Dear colleague,

Two donor-dot flip-flop qubits detuned from a shared line can exchange an excitation while the line stays close to its vacuum. I have set out the calculation of this exchange, and of the iSWAP gate it produces, as a problem with its solution. The device is a model with assumed parameters, and the numbers I give you are the model's.

THE PROBLEM

Each qubit consists of a donor nucleus of spin 1/2 and one electron shared between the donor and an interface quantum dot. Its states |0⟩ and |1⟩ derive from the spin configurations ↓⇑ and ↑⇓, where the single arrow stands for the electron and the double arrow for the nucleus. The hyperfine interaction connects these configurations and depends on where the electron sits, which gives the transition an electric dipole.

Treat qubit k = 1, 2 as a two-level system of bare angular frequency ωₖ. Its dipole operator along the donor-dot axis is taken to be off-diagonal, with a matrix element of magnitude eℓₖ, where e is the elementary charge. Assume ℓ₁ = 0.3 nm and ℓ₂ = 0.2 nm, independent of tuning. The qubits have no direct coupling and no decoherence of their own.

Treat the line as a single LC mode with an assumed frequency ωᵣ/2π = 10 GHz, an assumed impedance Z = √(L/C) = 1000 Ω and an assumed quality factor Q = 20000. A voltage U on the line produces a field of magnitude U/w along the axis of either qubit, with an assumed length w = 200 nm. Use the rotating-wave approximation, which keeps the coupling terms that conserve the number of excitations. Qubit 1 is held at ω₁/2π = 9.94 GHz, and you are free to tune qubit 2. The mode is empty and lossless unless a question says otherwise.

(a) Find the couplings of the qubits to the mode.

(b) Eliminate the mode to second order in these couplings and find the flip-flop interaction J.

(c) Find the frequency of qubit 2 that gives an iSWAP, and the gate time.

(d) How much mistuning is allowed if the transfer probability is to reach 0.99? What happens if the bare frequencies are made equal, or if the mode holds one photon? How probable is an occupied mode at T = 50 mK?

(e) Find the probability of losing the excitation through the line during the gate.

(f) Compare the second-order result with a diagonalisation of the coupled system.

CONVENTIONS

The operator a annihilates a photon, and [a, a†] = 1. For each qubit, sₖ⁺ = |1⟩⟨0|, sₖ⁻ = |0⟩⟨1| and nₖ = sₖ⁺sₖ⁻. The state |n₁n₂;m⟩ has m photons. The detunings are Δₖ = ωₖ − ωᵣ, negative for a qubit below the mode. All frequencies and couplings in the formulas are angular, and I quote them divided by 2π. By iSWAP I mean the gate that leaves |00⟩ and |11⟩ unchanged and sends |10⟩ to i|01⟩ and |01⟩ to i|10⟩.

SOLUTION

(a) The couplings

The voltage on the line is U = U₀(a + a†). In the vacuum the capacitor holds half of the zero-point energy, so CU₀²/2 = ħωᵣ/4. With C = 1/(Zωᵣ) this gives

U₀ = ωᵣ√(ħZ/2)
= (6.28 × 10¹⁰ s⁻¹) × √[(1.05 × 10⁻³⁴ J s)(1000 Ω)/2]
= 1.44 × 10⁻⁵ V.

The vacuum field at either qubit is E₀ = U₀/w = 72.1 V/m. The dipole energy is ħgₖ(a + a†)(sₖ⁺ + sₖ⁻) with ħgₖ = eℓₖE₀, where I choose the phase of each state |1⟩ to make gₖ positive. With h = 2πħ = 4.14 × 10⁻¹⁵ eV s,

g₁/2π = (2.16 × 10⁻⁸ eV)/h = 5.23 MHz,
g₂/2π = (1.44 × 10⁻⁸ eV)/h = 3.49 MHz.

In the rotating-wave approximation the Hamiltonian is

H/ħ = ωᵣa†a + Σₖ ωₖnₖ + Σₖ gₖ(a sₖ⁺ + a†sₖ⁻).   (1)

(b) Eliminating the mode

The excitation number N = a†a + n₁ + n₂ commutes with H. Subtracting ωᵣN takes us to the frame rotating at ωᵣ, where H/ħ becomes K = K₀ + K₁ with

K₀ = Δ₁n₁ + Δ₂n₂,
K₁ = Σₖ gₖ(a sₖ⁺ + a†sₖ⁻).

Define λₖ = gₖ/Δₖ and take the dispersive condition |λₖ|√(m + 1) ≪ 1 as a premise for each photon number m in use. To remove K₁, I apply the unitary transformation exp(S) with the anti-Hermitian generator

S = Σₖ λₖ(a sₖ⁺ − a†sₖ⁻).

Since [sₖ⁺, nₖ] = −sₖ⁺ and [sₖ⁻, nₖ] = sₖ⁻, we have [S, K₀] = −K₁. Through second order in the couplings,

exp(S) K exp(−S) = K₀ + K₁ + [S, K₀] + [S, K₁] + ½[S, [S, K₀]]
= K₀ + ½[S, K₁].

The remaining commutator has two kinds of term. When both factors belong to the same qubit,

[a sₖ⁺ − a†sₖ⁻, a sₖ⁺ + a†sₖ⁻] = 2[a sₖ⁺, a†sₖ⁻] = 2nₖ + 2a†a(2nₖ − 1).

When they belong to different qubits, the spin operators commute and [a, a†] = 1 leaves

[a s₁⁺ − a†s₁⁻, a s₂⁺ + a†s₂⁻] = s₁⁺s₂⁻ + s₁⁻s₂⁺.

This term enters ½[S, K₁] with the weight λ₁g₂/2. Its partner, with the labels interchanged, gives the same operator with the weight λ₂g₁/2. Collecting everything, with χₖ = gₖ²/Δₖ, we obtain the effective Hamiltonian divided by ħ:

K′ = Σₖ [Δₖ + χₖ(2a†a + 1)]nₖ − (χ₁ + χ₂)a†a + J(s₁⁺s₂⁻ + s₁⁻s₂⁺),   (2)

J = (g₁g₂/2)(1/Δ₁ + 1/Δ₂).   (3)

The qubits therefore interact through ħJ(s₁⁺s₂⁻ + s₁⁻s₂⁺). At this order K′ conserves the photon number, and J does not depend on it. For the empty mode the dressed qubit frequencies are ωᵣ + Dₖ, with Dₖ = Δₖ + χₖ. The computational states, which I write |n₁n₂⟩, are the dressed states exp(−S)|n₁n₂;0⟩ of the original system.

(c) Tuning and gate time

For m = 0, equation (2) gives |00⟩ the frequency 0 and |11⟩ the frequency D₁ + D₂. Go to the frame in which both qubits rotate at their mean dressed frequency, by subtracting (D₁ + D₂)(n₁ + n₂)/2. Then |00⟩ and |11⟩ are stationary. With the mistuning δ = D₁ − D₂, the pair |10⟩, |01⟩ evolves under the matrix B with rows

( δ/2, J )
( J, −δ/2 ).

Its square is Ω² times the unit matrix, where Ω = √(J² + δ²/4). Summing the exponential series gives

exp(−iBt) = cos(Ωt) − i(B/Ω) sin(Ωt),

so the probability of going from |10⟩ to |01⟩ is

P(t) = (J²/Ω²) sin²(Ωt).   (4)

Complete transfer requires δ = 0, that is, equal dressed frequencies. In that case

|10⟩ → cos(Jt)|10⟩ − i sin(Jt)|01⟩,   (5)

and likewise with the qubits interchanged. The first complete transfer occurs at

τ = π/(2|J|),   (6)

with the amplitude −i sign(J). For J < 0 this is the iSWAP. For J > 0 it is the inverse gate, which becomes the iSWAP when you apply the phase flip 1 − 2nₖ to each qubit.

For qubit 1 the data give Δ₁/2π = −60 MHz, and

χ₁/2π = (5.233 MHz)²/(−60 MHz) = −0.456 MHz.

The common dressed detuning must then be D = Δ₁ + χ₁, or D/2π = -60.456 MHz. The condition Δ₂ + g₂²/Δ₂ = D is a quadratic equation for Δ₂. One root is smaller in magnitude than g₂ and violates the dispersive condition. The other is

Δ₂ = (D/2)[1 + √(1 − 4g₂²/D²)],

which gives Δ₂/2π = -60.254 MHz and χ₂/2π = −0.202 MHz. You should therefore set the bare frequency of qubit 2 to 9939.746 MHz, which is 254 kHz below that of qubit 1.

The expansion parameters are λ₁ = −0.0872 and λ₂ = −0.0579, both below one tenth in magnitude. Equation (3) gives

J/2π = ½(5.233 MHz)(3.489 MHz) × [1/(−60.00 MHz) + 1/(−60.25 MHz)]
= −0.304 MHz.

The sign is negative, so the gate is the iSWAP itself, and its duration is

τ = π/(2 × 1.908 × 10⁶ s⁻¹) = 823 ns.

(d) Mistuning and stray photons

Hold J and the duration τ fixed, and write u = δ/(2|J|). Equation (4) becomes

P(τ) = sin²[(π/2)√(1 + u²)]/(1 + u²).   (7)

This falls monotonically as |u| goes from 0 to 1, and it stays below 1/2 beyond. It equals 0.99 at |u| = 0.100. You must therefore match the dressed frequencies to within

|δ|/2π = 0.100 × 2 × 304 kHz ≈ 61 kHz.

Suppose you make the bare frequencies equal instead, so that Δ₁ = Δ₂ = Δ. Then δ = (g₁² − g₂²)/Δ and J = g₁g₂/Δ, and the largest value of (4) at any time is

J²/Ω² = 4g₁²g₂²/(g₁² + g₂²)² = 0.852.

The detuning has cancelled, because the mistuning and the exchange both scale as 1/Δ. Moving the two qubits together farther from the mode does not restore the transfer.

Only the curve for equal dressed frequencies reaches complete transfer, at τ = 823 ns, while the one for equal bare frequencies turns back earlier, at a height of 0.852. Both show the probability (4) against time for an empty mode, with qubit 1 held at 9.94 GHz. The curve with the lowest peak keeps the tuning of part (c) but has one photon in the mode, the case I take up next.

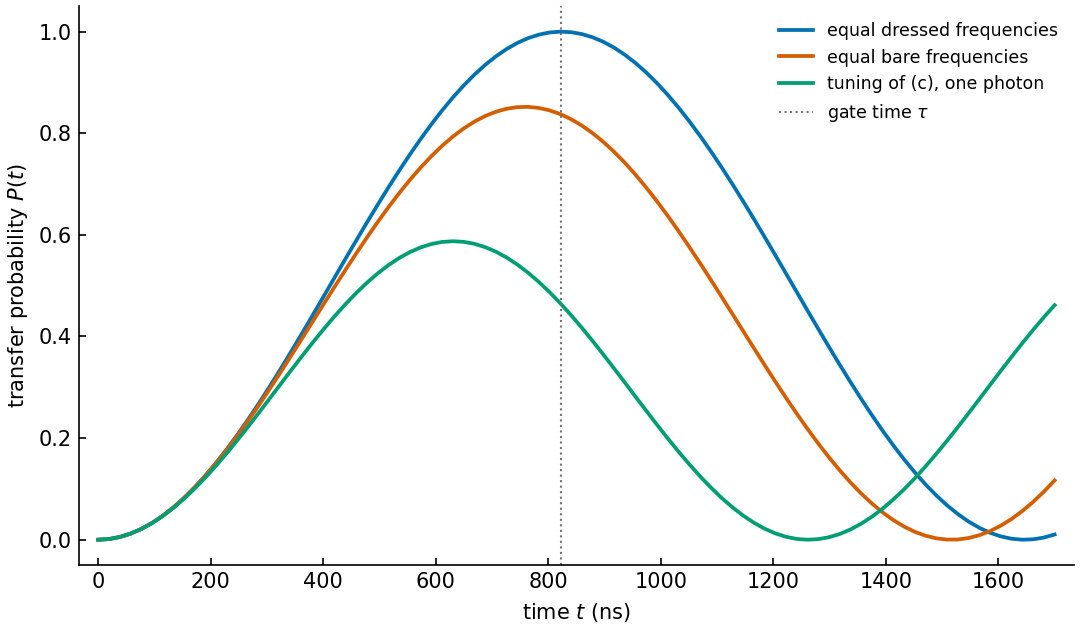

Now return to the tuning of part (c) and put m photons in the mode. By (2), each qubit frequency moves by a further 2mχₖ, so δ = 2m(χ₁ − χ₂). One photon gives δ/2π = −509 kHz, and (7) gives a transfer probability of 0.46. In thermal equilibrium, with the mode treated as a free oscillator, the photon number has the distribution (1 − x)xᵐ, where x = exp(−hfᵣ/(k_B T)), fᵣ = ωᵣ/2π and k_B is Boltzmann's constant. The sum over m ≥ 1 is x, so the probability of an occupied mode is

x = exp[−(480 mK)/(50 mK)] = 6.8 × 10⁻⁵.

(e) Loss through the line

Let the mode lose photons to a bath at zero temperature at the rate κ⟨a†a⟩, with κ = ωᵣ/Q = 3.14 × 10⁶ s⁻¹. This is less than one hundredth of either |Δₖ|, and I treat it as a perturbation. To first order in λₖ, the transformation of part (b) turns the photon operator into

exp(S) a exp(−S) = a + [S, a] = a + λ₁s₁⁻ + λ₂s₂⁻.

Acting on the state (5), which has m = 0, this operator gives the ground state with the amplitude λ₁cos(Jt) − iλ₂sin(Jt). The two terms are in quadrature, so the loss rate is κ[λ₁²cos²(Jt) + λ₂²sin²(Jt)]. To first order in the loss probability we integrate this rate along the lossless evolution. Both cos²(Jt) and sin²(Jt) average to 1/2 between 0 and τ, and hence

p = κτ(λ₁² + λ₂²)/2
= (3.14 × 10⁶ s⁻¹)(8.23 × 10⁻⁷ s)(0.0110)/2
= 0.014.

A start in |01⟩ gives the same value. For |11⟩ the rate is constant and equal to κ(λ₁² + λ₂²), so the loss probability is 2p = 0.028.

At the dressed resonance Δ₁ and Δ₂ differ by χ₂ − χ₁, which is of relative order λ². To leading order we may replace both by one value Δ and find

τ = π|Δ|/(2g₁g₂),
p = (π/4)(κ/|Δ|)(g₁/g₂ + g₂/g₁).

At fixed couplings and fixed κ, doubling the detuning thus halves the loss through the line and doubles the gate time.

(f) Comparison with diagonalisation

Because N is conserved, the lossless K splits into finite blocks. For N = 1, in the basis |10;0⟩, |01;0⟩, |00;1⟩, its rows are

( Δ₁, 0, g₁ )
( 0, Δ₂, g₂ )
( g₁, g₂, 0 ).

At the tuning of part (c), the two lowest eigenvalues ν₁ < ν₂ belong to the qubits. Numerical diagonalisation gives (ν₂ − ν₁)/2π = 601 kHz, against the second-order splitting 2|J|/2π = 607 kHz. The half period of the exchange is then π/(ν₂ − ν₁) = 832 ns, which is 1.1 percent longer than (6). Propagating the dressed state |10⟩ with this matrix for the time τ of part (c) gives the dressed state |01⟩ with probability 0.9997.

For N = 2, in the basis |11;0⟩, |10;1⟩, |01;1⟩, |00;2⟩, the rows are

( Δ₁ + Δ₂, g₂, g₁, 0 )
( g₂, Δ₁, 0, √2 g₁ )
( g₁, 0, Δ₂, √2 g₂ )
( 0, √2 g₁, √2 g₂, 0 ).

The lowest eigenvalue μ belongs to |11⟩. Equation (2) makes the combination ζ = μ − ν₁ − ν₂ vanish, whereas the two matrices give ζ/2π = −6.0 kHz. During the gate, |11⟩ thus acquires a conditional phase −ζτ = 0.031 rad. Single-qubit phase rotations cannot cancel it, since they shift the phase of |11⟩ by the sum of the shifts of |10⟩ and |01⟩.

For two-level qubits coupled to one empty mode, in the rotating-wave approximation and to second order in gₖ/Δₖ, your settings are therefore these: hold qubit 1 at 9.94 GHz, put the bare frequency of qubit 2 lower by 254 kHz, and let the exchange J/2π = −304 kHz act for 823 ns.